Dear Ingrid,

The normalised image log-slope (NILS) of a two-beam image has a closed form at every printed width, and two plane waves are enough to derive it. I take your case, ArF immersion with dipole illumination at a pitch of $p=$ 80~nm, and solve it first from the fields and then from the contrast.

\textbf{Conventions.} All lengths are on the wafer scale. The coordinate $x$ runs across the lines, with $x=0$ at the centre of a bright space. The resist is a threshold detector: the space is the region where dose times intensity exceeds a fixed value. Its printed width is $w$, with $0<w<p$, so its edges lie at $x=\pm w/2$. I normalise the slope to the width of the space,
\begin{equation}
\mathrm{NILS}=w\left|\frac{d\ln I}{dx}\right|_{x=w/2}.
\label{def}
\end{equation}

\textbf{Why two beams.} Let $q$ be the sine of a beam's angle in the immersion liquid times the liquid's refractive index. The two poles are idealised as mutually incoherent points at $q=\pm\lambda/(2p)$. For the positive pole, diffraction order $m$ of the mask leaves at
\begin{equation}
q_m=(2m+1)\,\frac{\lambda}{2p}.
\end{equation}
With an assumed wavelength $\lambda=$ 193~nm, orders $0$ and $-1$ sit at $|q|=$ 1.21. All other orders have $|q|$ of at least 3.62. An assumed numerical aperture of 1.35 lies between these values, so exactly two orders pass. The negative pole gives the mirror-image pair, orders $0$ and $+1$.

\textbf{The model.} The mask is assumed to be thin, with amplitude transmission 1 in openings of width $p/2$ and 0 elsewhere, and with diffraction amplitudes that do not depend on the angle of incidence. Its Fourier coefficients are
\begin{equation}
a_0=\frac1p\int_{-p/4}^{p/4}dx=\frac12,\qquad
a_{\pm1}=\frac1p\int_{-p/4}^{p/4}\cos\frac{2\pi x}{p}\,dx=\frac1\pi .
\end{equation}
The electric field is parallel to the lines, so the two fields add as scalars. The lens is free of aberrations and transmits both beams equally. Up to a common factor, the positive pole then produces
\begin{equation}
F(x)=\frac12\,e^{i\pi x/p}+\frac1\pi\,e^{-i\pi x/p}.
\label{field}
\end{equation}
The negative pole produces the same expression with $x$ replaced by $-x$. Both intensities are even in $x$ and equal, so their incoherent sum has the same shape as
\begin{equation}
|F|^2=\frac14+\frac1{\pi^2}+\frac1\pi\cos\frac{2\pi x}{p}.
\label{int}
\end{equation}
The two beams have the same $|q|$ and hence the same wavenumber along the optical axis. Defocus multiplies both by one common phase factor, which drops out of $|F|^2$. The NILS of this model therefore does not change with focus.

\textbf{Solution from the fields.} At the edge $x=w/2$ the derivative of (\ref{int}) is $-(2/p)\sin(\pi w/p)$. Dividing its magnitude by the edge intensity and multiplying by $w$ gives
\begin{equation}
\mathrm{NILS}=\frac{8\pi^2\,(w/p)\,\sin(\pi w/p)}{\pi^2+4+4\pi\cos(\pi w/p)} .
\label{model}
\end{equation}
For equal lines and spaces, $w=p/2$, this is $4\pi^2/(\pi^2+4)=$ 2.85.

\textbf{The general statement.} Now take any image of the form
\begin{equation}
I(x)=I_0\left[1+C\cos\frac{2\pi x}{p}\right],\qquad 0<C\le1 .
\label{image}
\end{equation}
Between $x=0$ and $x=p/2$ it falls monotonically, so each threshold between $I_0(1-C)$ and $I_0(1+C)$ selects one width $w$ between $0$ and $p$. At the edge,
\begin{equation}
I=I_0\left[1+C\cos\frac{\pi w}{p}\right],\qquad
\frac{dI}{dx}=-\frac{2\pi C I_0}{p}\sin\frac{\pi w}{p}.
\end{equation}
Inserting both into (\ref{def}) yields
\begin{equation}
\mathrm{NILS}=\frac{2\pi w}{p}\;\frac{C\sin(\pi w/p)}{1+C\cos(\pi w/p)} .
\label{general}
\end{equation}
At $w=p/2$ the sine is 1 and the cosine is 0, which leaves $\mathrm{NILS}=\pi C$.

\textbf{Comparison.} Matching (\ref{int}) to (\ref{image}) gives the contrast of the model,
\begin{equation}
C=\frac{1/\pi}{1/4+1/\pi^2}=\frac{4\pi}{\pi^2+4}= 0.906 .
\end{equation}
With this $C$, equation (\ref{general}) turns into (\ref{model}) identically in $w$. The table evaluates both at three printed widths, all from the same mask, with the width set by the dose. Its last column is (\ref{general}) at $C=1$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$w$ (nm) & $I(w/2)/I_0$ & NILS from (\ref{model}) & NILS from (\ref{general}) & NILS at $C=1$ \\
\hline
30 & 1.35 & 1.46 & 1.46 & 1.57 \\
40 & 1 & 2.85 & 2.85 & 3.14 \\
50 & 0.653 & 5.03 & 5.03 & 5.88 \\
\hline
\end{tabular}
\end{center}

The first and last widths add up to $p$. Their edges therefore have the same slope $|dI/dx|$, because $\sin(\pi w/p)$ is unchanged when $w$ is replaced by $p-w$. The wider space has the larger NILS for two reasons: the factor $w$ is larger, and the cosine is negative, which lowers the intensity at the edge.

\textbf{What beam balance buys.} If the two beams have positive amplitudes in the ratio $r$, the contrast is $C=2r/(1+r^2)$, and
\begin{equation}
1-C=\frac{(1-r)^2}{1+r^2}\ge0 .
\end{equation}
Full contrast thus requires $r=1$. At fixed width, differentiation of (\ref{general}) gives
\begin{equation}
\frac{\partial\,\mathrm{NILS}}{\partial C}=\frac{2\pi w}{p}\,\frac{\sin(\pi w/p)}{[1+C\cos(\pi w/p)]^2}>0 ,
\end{equation}
so bringing $r$ closer to 1 raises the NILS at every printed width. The upper bound, reached at $C=1$, is
\begin{equation}
\mathrm{NILS}_{\max}=\frac{2\pi w}{p}\tan\frac{\pi w}{2p},
\end{equation}
which equals $\pi$ for equal lines and spaces.

How much NILS does the imbalance of the model's two beams cost at each printed width? The plot compares the model, with $C=$ 0.906, with the upper bound at $C=1$, both at the fixed pitch $p=$ 80~nm. Over the plotted range both curves rise with $w$ and the gap between them widens, so the wider spaces lose the most.

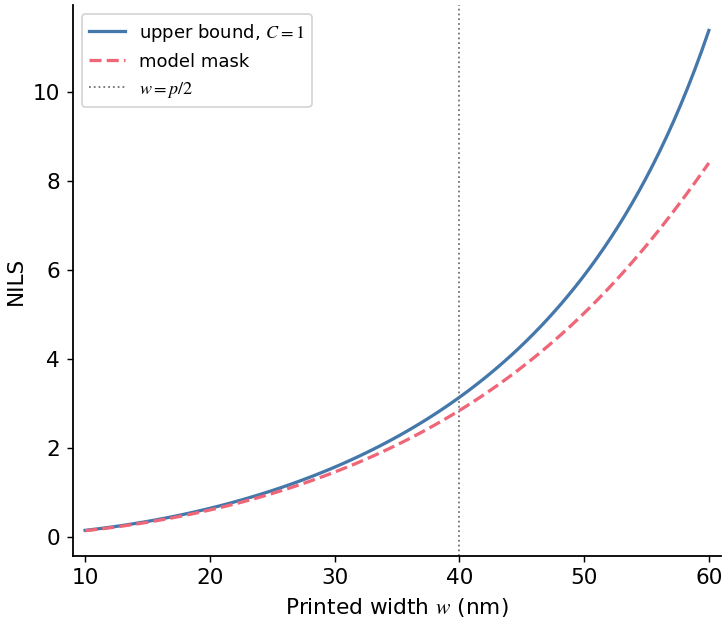

\textbf{What you can measure.} Let $E$ be the dose. The edge stays where $E\,I(w/2)$ equals the fixed threshold, so a small dose change obeys $d\ln E+\frac12(d\ln I/dx)\,dw=0$. Since $d\ln I/dx=-\mathrm{NILS}/w$ at this edge,
\begin{equation}
\frac{dw}{w}=\frac{2}{\mathrm{NILS}}\,d\ln E .
\label{dose}
\end{equation}
The model lets us check this without linearising. Let $g$ be the dose divided by the dose that prints $w=p/2$. The edge condition is $g[1+C\cos(\pi w/p)]=1$, hence
\begin{equation}
w(g)=\frac p\pi\arccos\left[\frac{1}{C}\left(\frac1g-1\right)\right].
\end{equation}
Raise the dose by 1\% from equal lines and spaces. The closed form widens the space by 0.278~nm, while (\ref{dose}), with $d\ln E$ replaced by $\ln g$, gives 0.280~nm. For a threshold resist, the slope of measured width against $\ln E$ at $w=p/2$ is $p/(\pi C)$, so a small dose series around that width yields $C$. Equation (\ref{general}) then supplies the NILS at every other width of the same two-beam image.

Yours,

Jonas